## Thermal strain of an exposed wafer field

**Problem.** An ArF scanner delivers a dose $D$ = 30 mJ/cm² to a field of $L_x$ = 26 mm by $L_y$ = 33 mm on a (001) silicon wafer of thickness $t$ = 775 µm. The field moves along $y$ at $v$ = 0.4 or 0.8 m/s through a steadily and uniformly lit slit of width $w$ = 8 mm.

Compiled values for silicon are the linear expansion coefficient $\alpha$ = 2.6 ppm/K (Kaye and Laby, 293 K), the thermal conductivity $k$ = 130 W/(m K) (Ioffe Institute), and the stiffnesses $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018). Assume a density $\rho$ = 2300 kg/m³, a specific heat $c$ = 700 J/(kg K) and an absorbed fraction $A$ = 0.5, all converted to heat.

Model the field as a separate, thermally insulated plate with edges along the cube axes, initially isothermal and unstressed. Take constant coefficients, quasistatic linear elasticity and no feedback of strain on temperature. Find for this model (a) the temperature rise, (b) the free strain and the displacement of a corner, and (c) the stress if in-plane expansion is prevented.

**Solution.**

(a) Each point is lit for a time $w/v$, so the dose requires an irradiance $I=Dv/w$: 1.50 W/cm² at the lower speed and 3 W/cm² at the higher. The temperature rise $\theta$ obeys

$$\rho c\,\frac{\partial\theta}{\partial\tau}=k\nabla^2\theta+q,$$

where $\tau$ is time and $q$ the absorbed power per volume. Integrate over the plate and over the exposure. The conduction term becomes a surface flux, which vanishes for insulated faces, and the source gives $AI(w/v)L_xL_y=ADL_xL_y$. Dividing by the heat capacity $\rho c\,tL_xL_y$ gives the volume average after the scan,

$$\Delta T\equiv\langle\theta\rangle=\frac{AD}{\rho c\,t}.$$

At fixed dose the speed has cancelled. With $AD$ = 150 J/m² and $\rho c\,t$ = 1248 J/(m² K), the rise is $\Delta T$ = 0.120 K.

After the scan, $\theta-\Delta T$ is a sum of products of cosine modes along the three edges. A mode $\cos(n\pi s/L)$, with $n\ge1$ and $s$ the coordinate along an edge of length $L$, decays with the time constant $\rho cL^2/(n^2\pi^2k)$. For $n=1$ this is 0.754 ms across the thickness and 1.37 s along $y$, so the plate tends to the uniform rise $\Delta T$.

The depth $z$ below the lit face sets the rise at a point just leaving the slit, plotted for $v$ = 0.4 and 0.8 m/s at $D$ = 30 mJ/cm², with the heat absorbed at the surface and lateral conduction neglected. The exposure far outlasts the time constant across the thickness, so the heat equation gives $\theta=\Delta T+(AIt/k)\,[\tfrac12(1-z/t)^2-\tfrac16]$. The faster scan leaves a steeper profile, but both curves have the same mean, $\Delta T$ = 0.120 K.

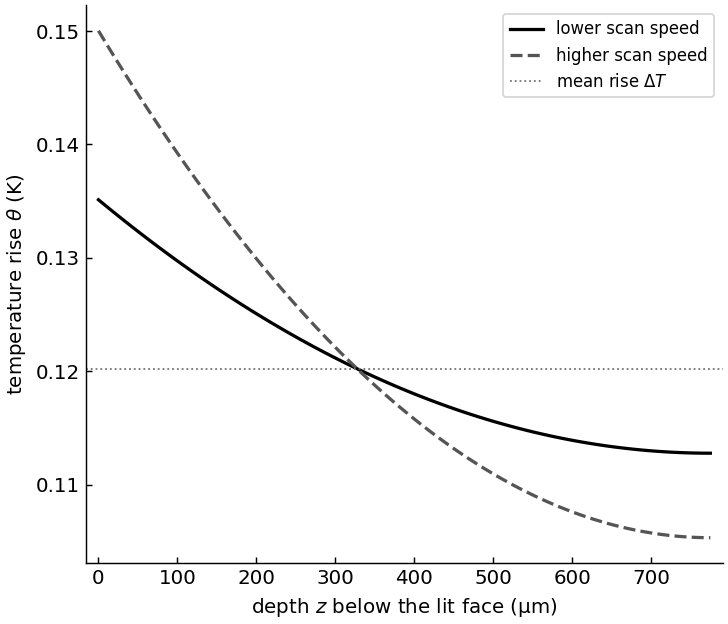

(b) A cubic crystal expands isotropically. With tension positive and repeated indices summed, stress and strain are related by

$$\sigma_{ij}=C_{ijlm}\,(\varepsilon_{lm}-\alpha\theta\,\delta_{lm}).$$

Equilibrium, $\partial_l\sigma_{il}=0$, implies $\sigma_{ij}=\partial_l(x_j\sigma_{il})$. The volume integral of the stress is therefore a surface integral of the tractions, which vanish on a free plate. Averaging the stress–strain relation and inverting the stiffness tensor gives

$$\langle\varepsilon_{xx}\rangle=\langle\varepsilon_{yy}\rangle\equiv\varepsilon_0=\alpha\,\Delta T=\frac{\alpha AD}{\rho c\,t}.$$

This mean strain is independent of the temperature profile and of the scan speed, and equals 3.13 × 10⁻⁷. Once the temperature is uniform, the strain is uniform too. A corner, at $r=\tfrac12\sqrt{L_x^2+L_y^2}$ = 21.0 mm from the centre, then moves outward by $\varepsilon_0r$ = 6.57 nm.

(c) At uniform temperature, set $\varepsilon_{xx}=\varepsilon_{yy}=0$ and leave the thickness free:

$$\sigma_{zz}=C_{11}(\varepsilon_{zz}-\varepsilon_0)-2C_{12}\varepsilon_0=0.$$

Substituting $\varepsilon_{zz}-\varepsilon_0=2C_{12}\varepsilon_0/C_{11}$ into $\sigma_{xx}=-(C_{11}+C_{12})\varepsilon_0+C_{12}(\varepsilon_{zz}-\varepsilon_0)$ gives

$$\sigma_{xx}=\sigma_{yy}=-M\varepsilon_0,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

With $M$ = 180 GPa, the constrained model field carries a compressive stress of magnitude 56.3 kPa.